# Dynamic deformation of a resonant scanning mirror

## Problem

A scanning mirror is a uniform rectangular plate of width $2a$, length $L$ and thickness $t$. It oscillates about its central axis, which runs along the length, and bends under its own inertia. Part of the bending is an added tilt, which redirects the reflected beam. The rest is surface error.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Full width | $2a$ | 500 µm | given |
| Thickness | $t$ | 2 µm | given |
| Scan frequency | $f$ | 1 kHz | given |
| Mechanical amplitude, zero to peak | $\theta$ | 0.1 rad | given |
| Wavelength of the light | $\lambda$ | 650 nm | given |
| Required relative intensity | $S_{\min}$ | 0.8 | given |
| Density | $\rho$ | 2300 kg/m³ | assumed |
| Young's modulus | $E$ | 160 GPa | assumed |

The density and modulus are assumed parameters of a model polysilicon film. The numerical results belong to this model.

**Premises and conventions**

1. At rest the mid-plane is $z=0$, with $|x|\le a$ and $|y|\le L/2$. The rotation axis is the $y$ axis. Time is $\tau$, and $\omega=2\pi f$.
2. The resonant suspension drives the plate along the whole line $x=0$. It holds this line at $z=0$ and imposes the slope $\theta\sin\omega\tau$ there. The edges are free. The plate carries no other load, no residual stress and no damping.
3. Each strip perpendicular to the axis bends as a homogeneous, linearly elastic Euler–Bernoulli beam. Poisson's ratio is set to zero, so the strips bend independently.
4. The equations are linearised in angle and displacement. The motion is the steady oscillation at $\omega$.
5. Quasistatic bending: the inertial load is that of the rigid rotation. Part (e) lifts this premise.
6. Surface error is the height above the least-squares plane, with uniform weight over the plate. It is evaluated at a turning point of the scan, $\sin\omega\tau=1$.
7. The mirror is lit uniformly at normal incidence. A height error $h$ shifts the reflected phase by $4\pi h/\lambda$. The far field follows from scalar Fraunhofer diffraction.

**Tasks**

- (a) Find the bent shape of the plate.
- (b) Find the best-fit plane.
- (c) Derive the rms and peak-to-valley errors from this plane.
- (d) Evaluate them for the data above.
- (e) Find the error made by the quasistatic premise.
- (f) Find an rms error that guarantees a far-field intensity of at least $S_{\min}$ times that of a flat mirror. Convert it into limits on frequency, width and thickness.

## Solution

### (a) Bent shape

**Equation of motion.** Let $z(x,\tau)$ be the displacement of the mid-plane. A fibre at height $\zeta$ above the mid-plane has strain $-\zeta\,\partial_x^2z$. Integration of the elastic energy through the thickness gives $\tfrac12B(\partial_x^2z)^2$ per unit area, with

$$B=E\int_{-t/2}^{t/2}\zeta^2\,d\zeta=\frac{Et^3}{12}.$$

$B$ is the bending stiffness per unit length of axis, in N m. The kinetic energy per unit area is $\tfrac12\rho t(\partial_\tau z)^2$. Hamilton's principle gives, on each half of the plate,

$$\rho t\,\partial_\tau^2z+B\,\partial_x^4z=0,$$

with $\partial_x^2z=\partial_x^3z=0$ at the free edge (no bending moment, no shear force).

Split the motion into rigid rotation and bending:

$$z(x,\tau)=\left[\theta x+w(x)\right]\sin\omega\tau .$$

Then

$$B\,\frac{d^4w}{dx^4}=\rho t\omega^2(\theta x+w). \tag{1}$$

Both sides are pressures. The drive fixes $w=dw/dx=0$ at $x=0$. The load $\rho t\omega^2\theta x$ is odd in $x$ and the two halves are alike, so $w(-x)=-w(x)$. It suffices to solve for $0\le x\le a$: a cantilever under a load that grows linearly from root to tip.

**Scaling.** Put $\xi=x/a$ and $w=w_0\,u(\xi)$, and define

$$w_0=\frac{\rho\omega^2\theta a^5}{Et^2},\qquad \varepsilon=\frac{12\rho\omega^2a^4}{Et^2}=\frac{12w_0}{\theta a}. \tag{2}$$

Units: $\rho\omega^2$ is in kg m⁻³ s⁻² = N m⁻⁴, $a^5$ in m⁵, and $Et^2$ in N. So $w_0$ is a length and $\varepsilon$ a pure number. With primes for $d/d\xi$, Eq. (1) becomes

$$u''''=12\xi+\varepsilon u,\qquad u(0)=u'(0)=0,\qquad u''(1)=u'''(1)=0. \tag{3}$$

The term $\varepsilon u$ is the inertia of the bending motion itself. Premise 5 drops it.

**Integration.** Integrate $u''''=12\xi$ twice from the free edge:

$$u'''=6(\xi^2-1),\qquad u''=2\xi^3-6\xi+4=2(1-\xi)^2(\xi+2).$$

Integrate twice more from the axis:

$$u'=\tfrac12\xi^4-3\xi^2+4\xi,$$

$$u=\tfrac1{10}\xi^5-\xi^3+2\xi^2,\qquad 0\le\xi\le1. \tag{4}$$

The edge deflection is $w(a)=\tfrac{11}{10}w_0$. It has the sign of $\theta$: at a turning point the edges overshoot the rigidly rotated plane.

**Torque check.** The bending moment at the root of one half, per unit length of axis, is

$$M=\frac{Bw_0\,u''(0)}{a^2}=\tfrac13\rho t\omega^2\theta a^3 .$$

The moment of inertia per unit length is $J=\int_{-a}^{a}\rho t x^2\,dx=\tfrac23\rho ta^3$. Hence $2M=J\omega^2\theta$, the torque amplitude that the rigid oscillation requires.

### (b) Best-fit plane

Angle brackets denote the average over the plate. For an even function of $\xi$ that does not depend on $y$, this is the integral over $0\le\xi\le1$. The length $L$ drops out.

The rigid term $\theta x$ is itself a plane, so it shifts the fit and leaves the residual unchanged. Fit $u$ by minimising

$$\left\langle\left(u-c_0-c\,\xi-c_y\,y\right)^2\right\rangle .$$

The functions $1$, $\xi$ and $y$ are mutually orthogonal on the rectangle, so each coefficient is a separate projection. Since $u$ is odd in $\xi$ and independent of $y$, $c_0=c_y=0$. With $\langle\xi^2\rangle=\tfrac13$,

$$c=\frac{\langle\xi u\rangle}{\langle\xi^2\rangle}=3\left(\frac1{70}-\frac15+\frac12\right)=\frac{33}{35}. \tag{5}$$

The best-fit plane passes through the axis with slope

$$\theta_{\rm fit}=\theta+\frac{33}{35}\,\frac{w_0}{a}=\theta\left(1+\frac{11}{140}\,\varepsilon\right). \tag{6}$$

The height above this plane is $w_0\,r(\xi)$, where $r$ is odd and

$$r(\xi)=\tfrac1{10}\xi^5-\xi^3+2\xi^2-\tfrac{33}{35}\xi,\qquad 0\le\xi\le1. \tag{7}$$

### (c) Surface error

**Rms value.** By Eq. (5), $\langle\xi r\rangle=0$. Therefore

$$\langle r^2\rangle=\langle u^2\rangle-\tfrac13c^2 .$$

Square Eq. (4):

$$u^2=\tfrac1{100}\xi^{10}-\tfrac15\xi^8+\tfrac25\xi^7+\xi^6-4\xi^5+4\xi^4 .$$

Integrate term by term:

$$\langle u^2\rangle=\frac1{1100}-\frac1{45}+\frac1{20}+\frac17-\frac23+\frac45=\frac{5282}{17325}.$$

Subtract the tilt:

$$\langle r^2\rangle=\frac{5282}{17325}-\frac{363}{1225}=\frac{1037}{121275}.$$

Under premises 1 to 6, the rms error from the best-fit plane is

$$\boxed{\;\sigma=K\,\frac{\rho\omega^2\theta a^5}{Et^2},\qquad K=\sqrt{\frac{1037}{121275}}\;} \tag{8}$$

with $K$ = 0.0925.

Measured from the rigidly rotated plane, the rms deflection is $w_0\sqrt{\langle u^2\rangle}$ = 0.552 $w_0$. The tilt accounts for 97.2 % of its mean square. Removing the tilt lowers the rms value by a factor of 5.97.

The deformation follows $\sin\omega\tau$. The instantaneous rms error is $\sigma|\sin\omega\tau|$: zero at the centre of the scan, greatest at the turning points.

**Peak-to-valley value.** On $0\le\xi<1$, $r''=u''>0$. Also $r'(0)=-\tfrac{33}{35}$ and $r'(1)=\tfrac{39}{70}$. So $r$ has a single minimum on this half, at the root of

$$\tfrac12\xi^4-3\xi^2+4\xi=\tfrac{33}{35}.$$

The root is $\xi$ = 0.304, where $r$ = −0.130. At the edge $r(1)=\tfrac{11}{70}$ = 0.157, which is larger in magnitude. Since $r$ is odd, the highest and lowest points of the whole plate are its two edges:

$$\Delta_{\rm pv}=2w_0\,r(1)=\tfrac{11}{35}\,w_0 . \tag{9}$$

### (d) Numbers

The half-width is $a$ = 250 µm and the angular frequency is $\omega$ = 6283 s⁻¹. The three factors of $w_0$ are:

- $\rho\omega^2\theta$ = (2300 kg m⁻³)(6283 s⁻¹)²(0.1) = 9.08 × 10⁹ N m⁻⁴
- $a^5$ = (2.50 × 10⁻⁴ m)⁵ = 9.77 × 10⁻¹⁹ m⁵
- $Et^2$ = (1.60 × 10¹¹ N m⁻²)(2.00 × 10⁻⁶ m)² = 0.640 N

From Eq. (2):

$w_0$ = (9.08 × 10⁹ N m⁻⁴)(9.77 × 10⁻¹⁹ m⁵)/(0.640 N) = 13.86 nm.

From Eq. (8):

$\sigma$ = 0.09247 × 13.86 nm = **1.28 nm**.

The position $x$ runs across the full width in the plot, which shows the bending $w_0u$, its best-fit plane and their difference $w_0r$ at a turning point, for $f$ = 1 kHz, $t$ = 2 µm and $\theta$ = 0.1 rad. The edges overshoot the rigidly rotated plane by 15.2 nm, but most of this deflection is tilt. The remaining surface error has interior extrema of magnitude 1.80 nm at $|x|$ = 76 µm and is largest at the edges, where it reaches ±2.18 nm.

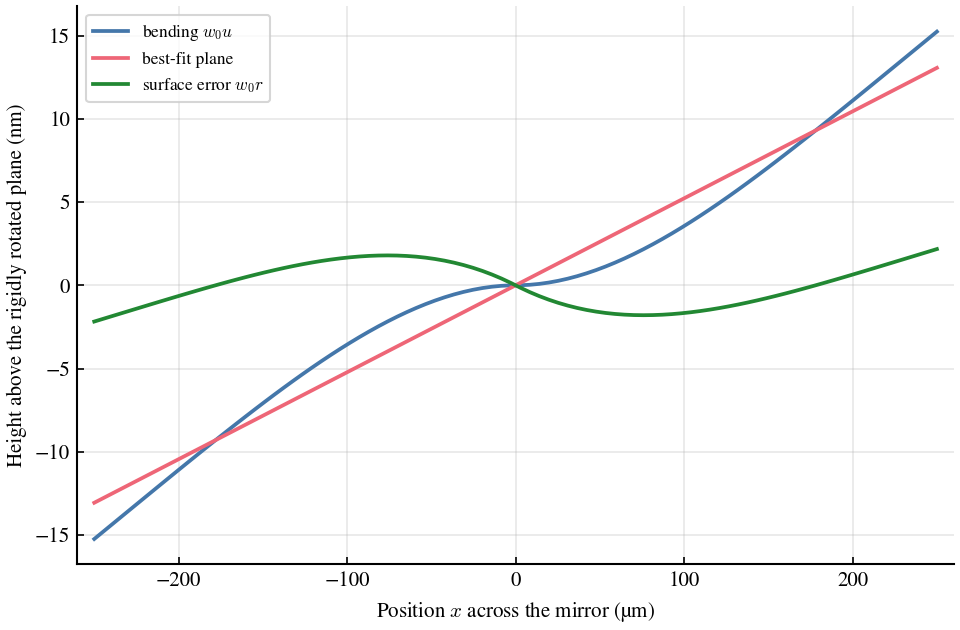

| Quantity | Formula | Value |
|---|---|---|
| Rigid stroke of the edge | $\theta a$ | 25 µm |
| Bending deflection of the edge | $\tfrac{11}{10}w_0$ | 15.2 nm |
| Rms deflection before tilt removal | $w_0\sqrt{\langle u^2\rangle}$ | 7.65 nm |
| Added tilt | $\tfrac{33}{35}w_0/a$ | 5.23 × 10⁻⁵ rad |
| Rms error after tilt removal | $Kw_0$ | 1.28 nm |
| Peak-to-valley error after tilt removal | $\tfrac{11}{35}w_0$ | 4.35 nm |

### (e) Error of the quasistatic premise

Keep the term $\varepsilon u$ in Eq. (3) and call the solution $u_{\rm d}$. The total displacement amplitude in units of $\theta a$ is

$$Z=\xi+\frac{\varepsilon}{12}\,u_{\rm d}.$$

With $\beta=\varepsilon^{1/4}$ it obeys

$$Z''''=\beta^4Z,\qquad Z(0)=0,\quad Z'(0)=1,\quad Z''(1)=Z'''(1)=0 .$$

The general solution that meets the two conditions on the axis is

$$Z=\frac{\sinh\beta\xi+\sin\beta\xi+P(\cosh\beta\xi-\cos\beta\xi)+Q(\sinh\beta\xi-\sin\beta\xi)}{2\beta}. \tag{10}$$

The two conditions at the edge read

$$P(\cosh\beta+\cos\beta)+Q(\sinh\beta+\sin\beta)=\sin\beta-\sinh\beta,$$

$$P(\sinh\beta-\sin\beta)+Q(\cosh\beta+\cos\beta)=\cos\beta-\cosh\beta .$$

Their determinant is $2(1+\cos\beta\cosh\beta)$, and

$$P=\frac{\sin\beta\cosh\beta-\cos\beta\sinh\beta}{1+\cos\beta\cosh\beta},\qquad Q=-\frac{\sin\beta\sinh\beta}{1+\cos\beta\cosh\beta}.$$

The determinant first vanishes at $\beta_1$ = 1.875. This is the lowest bending resonance of a half-plate clamped on the axis. By Eq. (2) its frequency $f_1$ satisfies

$$f_1=\frac{\beta_1^2\,t}{2\pi a^2}\sqrt{\frac{E}{12\rho}},\qquad \varepsilon=\beta_1^4\left(\frac{f}{f_1}\right)^2 .$$

The quasistatic limit $\varepsilon\to0$ is thus the limit $f/f_1\to0$. Here $f_1$ = 43.1 kHz and $\varepsilon$ = 0.00665.

Remove the tilt from $u_{\rm d}=12(Z-\xi)/\varepsilon$ by the projection of part (b):

$$r_{\rm d}=u_{\rm d}-3\langle\xi u_{\rm d}\rangle\,\xi,\qquad \sigma_{\rm d}=w_0\sqrt{\langle r_{\rm d}^2\rangle}. \tag{11}$$

Numerical integration gives $\sigma_{\rm d}/\sigma-1$ = 0.055 %. At the given frequency, Eq. (8) lies below the dynamic beam result by less than one part in a thousand.

### (f) Optical tolerance and design limits

Observe the far field in the direction of reflection from the best-fit plane. The field there is proportional to the aperture average of $e^{i\varphi}$, where $\varphi=4\pi w_0r/\lambda$ is the residual phase. The intensity relative to that of a flat mirror is

$$S=\left|\langle e^{i\varphi}\rangle\right|^2=\langle\cos\varphi\rangle^2, \tag{12}$$

since $\varphi$ is odd and $\langle\sin\varphi\rangle=0$. The rms phase is $\sigma_\varphi=4\pi\sigma/\lambda$. The inequality $\cos\varphi\ge1-\tfrac12\varphi^2$ gives

$$S\ge\left(1-\tfrac12\sigma_\varphi^2\right)^2\qquad\text{for }\sigma_\varphi^2\le2 .$$

For the given mirror, $\sigma_\varphi$ = 4π × (1.28 nm)/(650 nm) = 0.0248 rad, and the lower bound on $S$ is 0.9994. The requirement is met.

Set the bound equal to $S_{\min}$. A sufficient condition for $S\ge S_{\min}$ is then

$$\sigma\le\sigma_{\max}=\frac{\lambda}{4\pi}\sqrt{2\left(1-\sqrt{S_{\min}}\right)} . \tag{13}$$

This gives $\sigma_{\max}$ = 23.8 nm. The given mirror has a margin $m=\sigma_{\max}/\sigma$ = 18.6.

At fixed $\theta$, $\rho$ and $E$, Eq. (8) scales as $\sigma\propto f^2a^5/t^2$. Change one quantity at a time until $\sigma=\sigma_{\max}$. Since $\varepsilon\propto f^2a^4/t^2$, the parameter $\varepsilon$ rises by a factor $m$ at the frequency and thickness limits, and by $m^{4/5}$ at the width limit. The last two columns test each limit without premise 5, using Eq. (11) and Eq. (12) with $r_{\rm d}$ in place of $r$.

| Limit | Formula | Value | $\varepsilon$ | $\sigma_{\rm d}/\sigma-1$ | $S$ from $r_{\rm d}$ |
|---|---|---|---|---|---|
| Highest frequency | $f\,m^{1/2}$ | 4.31 kHz | 0.123 | 1.0 % | 0.801 |
| Least thickness | $t\,m^{-1/2}$ | 0.464 µm | 0.123 | 1.0 % | 0.801 |
| Greatest width | $2a\,m^{1/5}$ | 897 µm | 0.0688 | 0.57 % | 0.803 |

At all three limits $S$ stays above $S_{\min}$.